# How a getter ages when it is vented and reactivated

Each exposure to air leaves an oxide film on a getter. Each activation heats the getter until the film dissolves, and the oxygen then diffuses inward. The problems below find how long the heating must last if the surface is to stay usable through $m$ such cycles.

**Premises and symbols**

- The metal fills $x>0$, is free of oxygen at first, and is so thick that no oxygen reaches its far side.
- Every film holds $N$ oxygen atoms per area of metal surface and dissolves completely at the start of its activation.
- Every activation lasts a time $t$ at the same temperature, with a diffusion coefficient $D$ that does not depend on concentration. Diffusion stops while the getter is cold.
- No oxygen leaves through the surface into the vacuum.
- $C(x)$ is the number of dissolved oxygen atoms per volume. $C_m$ denotes its value at $x=0$ at the end of activation $m$.

## Problem 1: one film, one activation

Find the oxygen profile after the first activation, and its surface value $C_1$.

*Predict first: if the heating time is made four times as long, by what factor does the surface concentration fall?*

**Solution.** The profile must obey $\partial C/\partial t = D\,\partial^2 C/\partial x^2$ with zero slope at $x=0$, because no oxygen crosses the surface. Extend the metal to $x<0$ as a mirror image. The film then becomes a plane source of $2N$ atoms per area in an unbounded medium, which spreads as a Gaussian:

$$C(x,t)=\frac{2N}{\sqrt{4\pi Dt}}\,e^{-x^2/4Dt}=\frac{N}{\sqrt{\pi Dt}}\,e^{-x^2/4Dt}.$$

The function is even in $x$, so its slope at the surface vanishes. Its integral over $x>0$ is $N$, so no atom is lost. At the surface,

$$C_1=\frac{N}{\sqrt{\pi Dt}}.$$

Four times the heating time halves the surface concentration.

## Problem 2: the second film arrives

The getter is vented again and activated again for a time $t$. Find $C_2$, and then $C_m$.

*Predict first: is $C_2$ equal to $2C_1$, or is it smaller?*

**Solution.** The diffusion equation and the boundary condition are linear, so the old oxygen and the new film can be followed separately and added.

Take old oxygen that has already diffused for a hot time $s$. By the mirror construction, one atom per area at depth $x$ contributes $e^{-x^2/4Dt}/\sqrt{\pi Dt}$ to the surface concentration after a further time $t$. Summing over the old profile gives

$$\int_0^\infty \frac{N e^{-x^2/4Ds}}{\sqrt{\pi Ds}}\,\frac{e^{-x^2/4Dt}}{\sqrt{\pi Dt}}\,dx=\frac{N}{\sqrt{\pi D(s+t)}}.$$

Hot times therefore add, and the cold intervals between them drop out. At the end of the second activation the first film has age $2t$ and the second has age $t$:

$$C_2=\frac{N}{\sqrt{\pi Dt}}\left(1+\frac{1}{\sqrt2}\right)<2C_1.$$

At the end of activation $m$ the films have the ages $t,2t,\dots,mt$. Hence

$$C_m=\frac{N}{\sqrt{\pi Dt}}\,S_m,\qquad S_m=\sum_{j=1}^{m}\frac{1}{\sqrt j}.$$

## Problem 3: how fast does the sum grow?

Enclose $S_m$ between two simple functions and find its behaviour for large $m$.

*Predict first: a shortcut puts all $mN$ atoms on the surface at the beginning and heats once for the total time $mt$. Does it give the right surface concentration?*

**Solution.** The function $1/\sqrt y$ decreases. Each term $1/\sqrt j$ is therefore larger than the integral of $1/\sqrt y$ from $j$ to $j+1$. For $j\ge2$ it is smaller than the integral from $j-1$ to $j$. Adding the terms gives

$$2\sqrt{m+1}-2<S_m\le 2\sqrt m-1.$$

Divided by $2\sqrt m$, both bounds tend to 1, so

$$S_m\simeq 2\sqrt m,\qquad C_m\simeq 2N\sqrt{\frac{m}{\pi Dt}}\qquad(m\to\infty).$$

The shortcut gives $mN/\sqrt{\pi Dmt}=N\sqrt{m/(\pi Dt)}$, which is half the large-$m$ result. It grants every film the full hot time $mt$, whereas the later films have had less time to spread.

## Problem 4: from concentration to heating time

The getter counts as usable if its surface concentration at the end of each activation is at most $C^*$. Find the shortest common duration $t$ that meets this condition for all $m$ activations.

*Predict first: if the planned number of ventings doubles, what happens to the duration of each activation, and what happens to the total hot time?*

**Solution.** At fixed $t$, every new activation adds a positive term to the sum. The last activation therefore has the highest surface concentration, and the condition is $C_m\le C^*$. Solving $C_m=C^*$ for $t$ gives

$$t_{\min}=\frac{N^2S_m^2}{\pi D\,C^{*2}}.$$

With $S_m\simeq2\sqrt m$ this becomes the ageing law

$$t\simeq\frac{4mN^2}{\pi D\,C^{*2}}\qquad\text{per activation, for large }m.$$

Under this law, doubling $m$ doubles each activation and quadruples the total hot time $mt$.

The upper bound from Problem 3 shows on which side the law errs. Since $S_m<2\sqrt m$ for every $m$, the duration from the law exceeds $t_{\min}$. A getter heated according to the law stays below the threshold.

## Problem 5: a sintered titanium getter exposed repeatedly to air

Model the sintered body as flat titanium walls between open pores. Both faces of each wall are exposed to air and activated alike. Here $N$ refers to the area of pore wall, not to the outer area of the body, and oxygen is the one species counted.

The getter is to survive $m=$ 50 ventings. The model uses these assumed parameters:

| Quantity | Assumed value |
|---|---|
| Oxygen per film, $N$ | 10¹⁶ cm$^{-2}$ |
| Diffusion coefficient during activation, $D$ | 5 × 10⁻¹³ cm$^2$/s |
| Threshold, $C^*$ | 10²¹ cm$^{-3}$ |
| Half-thickness of a wall, $L$ | 20 µm |

(a) How long must an activation last if the getter is vented once? What happens if this duration is kept for all 50 cycles?

(b) Which duration does the full plan require?

(c) Are the walls thick enough for the half-space result for the surface concentration?

*Predict first: in part (a), will the final surface concentration exceed the threshold by a factor of $m$, or by less?*

**Solution (a).** For $m=1$ the sum is 1, and

$$t_1=\frac{N^2}{\pi D\,C^{*2}},$$

which is 63.7 s. If this duration is kept, the surface concentration after the last cycle is $S_mC^*$. With $S_m=$ 12.8, the threshold is exceeded by that factor, which is less than $m$ because each older film has had more time to spread.

**Solution (b).** The required duration is $S_m^2t_1$, and the large-$m$ law gives $4mt_1$:

| Method | Time per activation | Total hot time |
|---|---|---|
| Sum $S_m$ | 1.04 × 10⁴ s | 5.18 × 10⁵ s |
| Large-$m$ law | 1.27 × 10⁴ s | 6.37 × 10⁵ s |

The law asks for 23.0 % more time than the sum. In return, the final surface concentration is 0.902 $C^*$ instead of $C^*$.

The line of the large-$m$ law lies above every point computed from the sum $S_m$, so the law errs on the safe side. Plotted is the time per activation that each method prescribes for $m$ planned ventings, with $N=$ 10¹⁶ cm$^{-2}$, $D=$ 5 × 10⁻¹³ cm$^2$/s and $C^*=$ 10²¹ cm$^{-3}$ held fixed. The shortcut from Problem 3 prescribes only a quarter of the law's duration, which is too short for every $m>1$.

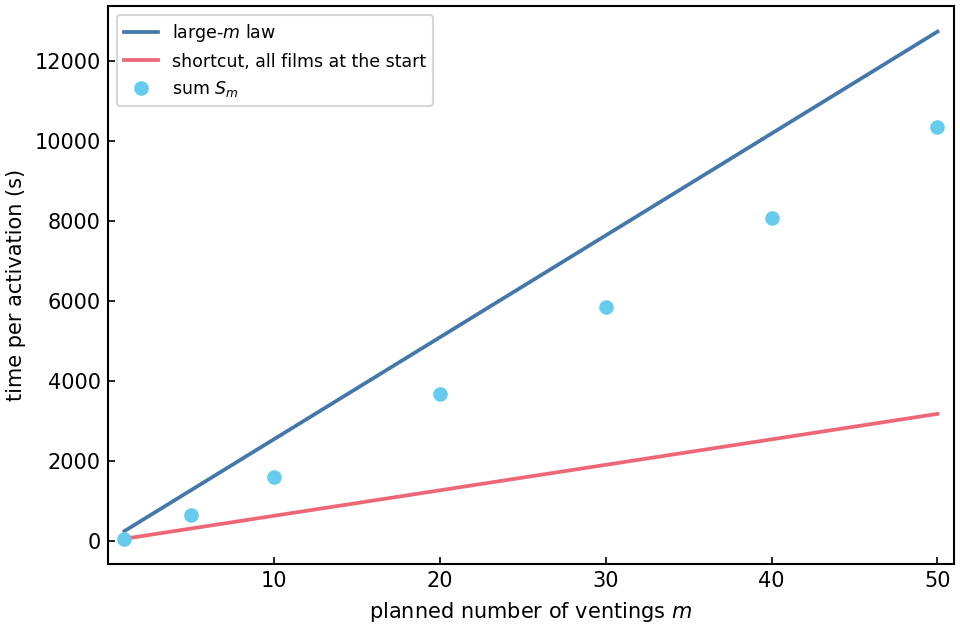

**Solution (c).** Both faces are loaded alike, so by symmetry no oxygen crosses the midplane at $x=L$. A second mirror there, together with the one at the surface, produces image sources at $x=2nL$ for every integer $n$. The surface contribution of a film of age $jt$ is then multiplied by

$$1+2\sum_{n=1}^{\infty}e^{-n^2L^2/(Djt)}.$$

The correction grows with age, so it is largest for the first film, with $j=m$. Even for the longer duration from the law, it amounts to a relative increase of 7.0 × 10⁻⁶. The half-space result for the surface concentration therefore holds for these model walls to within that fraction.

**Last check on your understanding.** Suppose a gentler venting procedure halves $N$ while $m$, $D$ and $C^*$ stay the same. Predict the new duration before reading on.

The duration varies as $N^2$, so it falls to one quarter. For the model getter, the sum then requires 2590 s per activation.